# Why does a sharp composition gradient stop a silicide nucleus from forming?

**Question.** I am modelling an amorphous Ti–Si interlayer between a Ti film and a Si crystal, before any silicide has formed. Its Si mole fraction $c$ varies linearly across the layer, with gradient $g=dc/dx$. For a spherical nucleus of radius $r$ that keeps the local composition of the amorphous phase, I have the free-energy change

$$\Delta G(r)=4\pi\sigma r^2-\frac{4\pi}{3}\rho\,\Delta g_0\,r^3+\frac{2\pi}{15}\rho\,\Delta g''g^2r^5 ,$$

and the claim that it has no stationary point at $r>0$ once $g$ exceeds

$$g_c=\frac{\sqrt2}{3}\,\frac{\rho}{\sigma}\,\frac{(\Delta g_0)^{3/2}}{\sqrt{\Delta g''}} .$$

Where do the $r^5$ term and $g_c$ come from? Can $g_c$ be found without using $\Delta G(r)$? And what layer thickness does it imply?

---

**Answer.** The $r^5$ term is the driving force lost because the nucleus extends away from the composition at which the driving force is largest. Below are two derivations of $g_c$: one sums the free energy over the volume, the other balances work at the surface.

## Conventions and common premises

Temperature and pressure are fixed. The symbols are:

- $\rho$ is the number of atoms per volume, equal in both phases, and there is no elastic strain.
- $\sigma$ is the free energy per area of the silicide/amorphous interface. It is independent of direction, composition and radius.
- $\Delta g(c)$ is the free energy per atom of the amorphous phase minus that of the silicide at the same composition. A positive value favours the silicide.

Near the composition $c^*$ where $\Delta g$ is largest,

$$\Delta g(c)=\Delta g_0-\tfrac12\Delta g''(c-c^*)^2,\qquad \Delta g_0>0,\quad \Delta g''>0 .$$

With this sign convention, $\Delta g''$ is the curvature of the silicide free energy minus that of the amorphous free energy. The parabola is taken to hold over the whole composition range of the layer. It is positive for $|c-c^*|<w$, with

$$w=\sqrt{\frac{2\Delta g_0}{\Delta g''}} .$$

The transformation is polymorphous: atoms change structure, but the composition profile stays frozen. Put $x=0$ where $c=c^*$, so that $c-c^*=gx$ with $g>0$. The nucleus is a sphere centred at $x=0$ and lies wholly inside the layer.

## Derivation 1: total free energy

**The volume term.** A slice of the sphere at position $x$ has area $\pi(r^2-x^2)$. The free energy released by the whole sphere is therefore

$$\int_{-r}^{r}\rho\left(\Delta g_0-\tfrac12\Delta g''g^2x^2\right)\pi(r^2-x^2)\,dx .$$

The two integrals needed are

$$\int_{-r}^{r}\pi(r^2-x^2)\,dx=\frac{4\pi r^3}{3},\qquad
\int_{-r}^{r}x^2\,\pi(r^2-x^2)\,dx=\frac{4\pi r^5}{15}.$$

Subtracting the released energy from the surface cost $4\pi\sigma r^2$ gives the $\Delta G(r)$ in the question. The factor $2\pi/15$ is one half of $4\pi/15$.

**Stationary points.** Differentiation gives

$$\frac{d\Delta G}{dr}=2\pi r\,q(r),\qquad q(r)=4\sigma-2\rho\,\Delta g_0\,r+\tfrac13\rho\,\Delta g''g^2r^3 .$$

A stationary point at $r>0$ is a positive root of $q$. Since $q''(r)=2\rho\,\Delta g''g^2r>0$, the function $q$ is convex for $r>0$ and has at most two positive roots. Its minimum follows from $q'(r)=0$:

$$r_m=\frac1g\sqrt{\frac{2\Delta g_0}{\Delta g''}}=\frac wg .$$

There $\Delta g''g^2r_m^2=2\Delta g_0$, so the cubic term equals $\tfrac23\rho\,\Delta g_0r_m$ and

$$q(r_m)=4\sigma-\frac43\,\rho\,\Delta g_0\,\frac wg .$$

This is positive, and $q$ has no positive root, precisely when

$$g>\frac{\rho\,\Delta g_0\,w}{3\sigma}=\frac{\sqrt2}{3}\,\frac\rho\sigma\,\frac{(\Delta g_0)^{3/2}}{\sqrt{\Delta g''}}=g_c .$$

Above $g_c$, $\Delta G$ rises with $r$ at every radius, so the thermodynamic force on a spherical fluctuation makes it shrink. At $g=g_c$ the two roots merge at

$$r_c=\frac{w}{g_c}=\frac{3\sigma}{\rho\,\Delta g_0},$$

and $\Delta G$ has an inflection with horizontal tangent there. Below $g_c$ there are two stationary radii: the smaller is a maximum (the nucleation barrier) and the larger is a minimum.

**The radii in closed form.** Substitute $r=(2w/g)\sin\psi$ into $q$. With $\Delta g''w^2=2\Delta g_0$ and $3\sin\psi-4\sin^3\psi=\sin3\psi$,

$$q=4\sigma-\frac43\,\rho\,\Delta g_0\,\frac wg\,\sin3\psi .$$

Thus $q=0$ means $\sin3\psi=g/g_c$. For $g<g_c$ the two positive roots are

$$r_1=\frac{2w}{g}\sin\!\left[\tfrac13\arcsin\frac g{g_c}\right],\qquad
r_2=\frac{2w}{g}\sin\!\left[\tfrac13\left(\pi-\arcsin\frac g{g_c}\right)\right].$$

**Barrier height at the threshold.** Without a gradient, the critical radius is $2\sigma/(\rho\,\Delta g_0)$ and the barrier is

$$\Delta G_0^*=\frac{16\pi\sigma^3}{3\rho^2(\Delta g_0)^2}.$$

At $g=g_c$ and $r=r_c$, the $r^2$ and $r^3$ terms of $\Delta G$ cancel. The $r^5$ term leaves

$$\Delta G(r_c)=\frac{36\pi\sigma^3}{5\rho^2(\Delta g_0)^2}=\frac{27}{20}\,\Delta G_0^* .$$

The barrier therefore does not diverge as $g$ approaches $g_c$ from below. What disappears at $g_c$ is the downhill stretch beyond it.

**An earlier threshold.** A minimum at $r_2$ need not lie below zero. Setting $\Delta G=0$ at $r>0$ and writing $u=1/r$ gives

$$g^2=\frac{10}{\Delta g''}\left(\Delta g_0u^2-\frac{3\sigma}{\rho}u^3\right).$$

The right-hand side is largest at $u=2\rho\,\Delta g_0/(9\sigma)$, where it equals $\tfrac{20}{27}g_c^2$. Hence for $\sqrt{20/27}\,g_c<g<g_c$ a barrier and a minimum both exist, but every sphere has $\Delta G>0$. In this interval the minimum among spheres lies above the untransformed layer.

## Derivation 2: work balance at the surface

This route starts from a small advance of the interface and uses neither $\Delta G(r)$ nor a volume integral.

**The balance.** Let the sphere's surface advance outward uniformly by $\delta r$. At polar angle $\theta$ from the gradient direction, the surface lies at $x=r\cos\theta$. An area element $dA$ there transforms the volume $dA\,\delta r$ and releases

$$\rho\left(\Delta g_0-\tfrac12\Delta g''g^2r^2\cos^2\theta\right)dA\,\delta r .$$

The average of $\cos^2\theta$ over a sphere is $1/3$, so the mean driving pressure is $\rho(\Delta g_0-\Delta g''g^2r^2/6)$. The sphere's area grows by $8\pi r\,\delta r$, which costs $8\pi\sigma r\,\delta r$, or $2\sigma/r$ per unit of transformed volume. The net outward pressure is

$$P(r)=\rho\left(\Delta g_0-\frac{\Delta g''g^2r^2}{6}\right)-\frac{2\sigma}{r},$$

and a sphere is in constrained equilibrium when $P(r)=0$.

**Turn the question round.** Instead of seeking the radius at a given gradient, seek the gradient that holds a given radius in equilibrium. With $u=1/r$, $P=0$ gives

$$g^2=\frac{6}{\Delta g''}\,u^2\left(\Delta g_0-\frac{2\sigma u}{\rho}\right).$$

Define $A=\sigma u/\rho$ and $B=\Delta g_0-2\sigma u/\rho$. Then

$$g^2=\frac{6}{\Delta g''}\,\frac{\rho^2}{\sigma^2}\,A\cdot A\cdot B,\qquad A+A+B=\Delta g_0 .$$

A real, non-zero gradient needs $B>0$. The inequality of arithmetic and geometric means, applied to the three positive numbers $A,A,B$, gives $A^2B\le(\Delta g_0/3)^3$. Therefore

$$g^2\le\frac{6}{\Delta g''}\,\frac{\rho^2}{\sigma^2}\,\frac{(\Delta g_0)^3}{27}
=\frac29\,\frac{\rho^2}{\sigma^2}\,\frac{(\Delta g_0)^3}{\Delta g''}=g_c^2 .$$

No sphere can be in equilibrium at a larger gradient. Equality requires $A=B=\Delta g_0/3$, which is $r=3\sigma/(\rho\,\Delta g_0)=r_c$.

**The bound is sharp.** As $u$ rises from $0$ to $\rho\,\Delta g_0/(2\sigma)$, the gradient needed for equilibrium starts at zero, reaches $g_c$ and returns to zero. By continuity, every $g$ between $0$ and $g_c$ is met on both sides of the maximum, which gives two equilibrium radii.

**Direction of motion.** $P$ is negative at very small $r$, where capillarity dominates, and at very large $r$, where the gradient term dominates. For $g>g_c$ it has no zero, so by continuity it is negative at every radius and the sphere shrinks.

## From gradient to thickness

Let the mole fraction change by $\Delta c$ across a layer of thickness $L$, with fixed end compositions. The linear profile has $g=\Delta c/L$, so $g>g_c$ becomes $L<L_c$ with

$$L_c=\frac{\Delta c}{g_c}=\frac{3}{\sqrt2}\,\frac{\sigma}{\rho}\,\frac{\sqrt{\Delta g''}}{(\Delta g_0)^{3/2}}\,\Delta c .$$

As the layer thickens, its gradient falls. A spherical nucleation barrier with a downhill side first becomes possible when $L$ passes $L_c$. Spheres with $\Delta G<0$ become possible when $L$ passes $\sqrt{27/20}\,L_c$.

**A model interlayer.** All material parameters here are assumed: $\rho=$ 60 nm⁻³, $\sigma=$ 0.15 J/m², $\Delta g_0=$ 50 meV per atom and $\Delta g''=$ 5 eV per atom. The Si mole fraction is assumed to run from 0.25 to 0.75, with $c^*=$ 0.5. The results are:

- half-width of the favourable composition window: $w=$ 0.141
- critical gradient: $g_c=$ 0.151 nm⁻¹
- radius at the threshold: $r_c=$ 0.936 nm
- critical thickness: $L_c=$ 3.31 nm
- thickness above which some spheres have $\Delta G<0$: 3.85 nm
- barrier without a gradient: $\Delta G_0^*=$ 1.53 eV

For three layers thicker than $L_c$, the closed forms give:

| $L$ (nm) | $g/g_c$ | $r_1$ (nm) | $\Delta G(r_1)$ (eV) | $r_2$ (nm) | $\Delta G(r_2)$ (eV) |
|---|---|---|---|---|---|
| 10 | 0.331 | 0.635 | 1.56 | 4.55 | −328 |
| 5 | 0.662 | 0.676 | 1.67 | 2.04 | −13.3 |
| 3.5 | 0.946 | 0.795 | 1.94 | 1.17 | 1.60 |

In the third layer the minimum lies above zero, so that sphere has a higher free energy than the untransformed layer. At $L=$ 3 nm, $g/g_c=$ 1.10 and there is no stationary radius.

These spheres fit inside the layer. The closed forms have $\psi<\pi/3$, so a stationary sphere reaches compositions at most $\sqrt3\,w=$ 0.245 from $c^*$, which is less than the distance from $c^*$ to either end composition.

Radius $r$ varies along the horizontal axis, and the curves show $\Delta G(r)$ for $L=$ 3 nm, $L_c$ and 3.5 nm, with the end compositions and the assumed $\rho$, $\sigma$, $\Delta g_0$ and $\Delta g''$ held fixed. In the thinnest layer $\Delta G$ only rises, while at $L_c$ it levels off momentarily at $r_c$. At 3.5 nm there is a barrier followed by a shallow minimum, which still lies above zero.

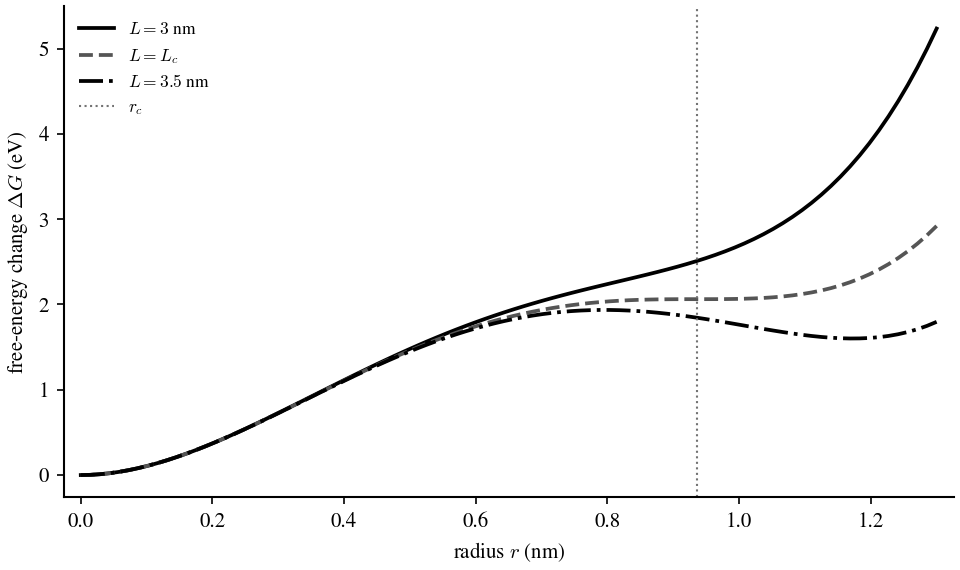

## Does moving the nucleus help?

No. If the centre sits at $x=b$, the volume integral of $x^2$ becomes $\tfrac43\pi r^3b^2+\tfrac{4}{15}\pi r^5$, because the cross term cancels by symmetry. This replaces $\Delta g_0$ by the smaller value $\Delta g_0-\tfrac12\Delta g''g^2b^2$. The slope $d\Delta G/dr$ increases by $2\pi\rho\,\Delta g''g^2b^2r^2$, so it stays positive when $g>g_c$.

## Does changing the shape help?

Yes, up to a limit. At the threshold $r_cg_c=w$, so the driving force vanishes at the two poles of the sphere and equals $\rho\,\Delta g_0$ per volume at its equator. The capillary pressure $2\sigma/r_c=\tfrac23\rho\,\Delta g_0$ lies between them. The sphere is thus balanced on average but not point by point, and it can lower its free energy by flattening.

Consider a disc perpendicular to the gradient, centred at $c^*$, with thickness $2w/g$ and radius $R$. Integrating the driving force through its thickness gives

$$\Delta G_{\rm disc}=\pi R^2\left(2\sigma-\frac43\,\rho\,\Delta g_0\,\frac wg\right)+4\pi\sigma R\,\frac wg .$$

For $g<2g_c$ the bracket is negative, and a sufficiently wide disc has $\Delta G<0$.

For $g>2g_c$ no shape has $\Delta G\le0$. Along any line parallel to the gradient, the released energy per projected area is at most $\tfrac43\rho\,\Delta g_0w/g$, since the driving force is positive just within $|x|<w/g$. A closed body has a surface area of at least twice its projected area, so its surface cost per projected area is at least $2\sigma$, which is larger.

So $g_c$ is the threshold for spherical nuclei, while $2g_c$, or $L=L_c/2$, is the threshold beyond which every shape costs free energy.

## What each route assumes

Both routes use the common premises: a frozen linear profile, a parabolic driving force, constant $\sigma$, equal atomic densities, no strain and a spherical shape.

**Derivation 1** also assumes that the bulk and surface expressions describe the whole nucleus, measured from the untransformed layer. In return it gives the barrier height and the sign of $\Delta G$ at the minimum.

**Derivation 2** needs the driving force and the capillary cost just at the radius being tested. It assumes that the interior's free energy does not change while the surface advances, as the frozen profile ensures. A contribution to $\Delta G$ independent of $r$ would leave its result unchanged. By itself it gives equilibrium radii and the direction of motion; a barrier height requires integrating $-4\pi r^2P(r)$ from $r=0$, which brings back the additional premise of Derivation 1.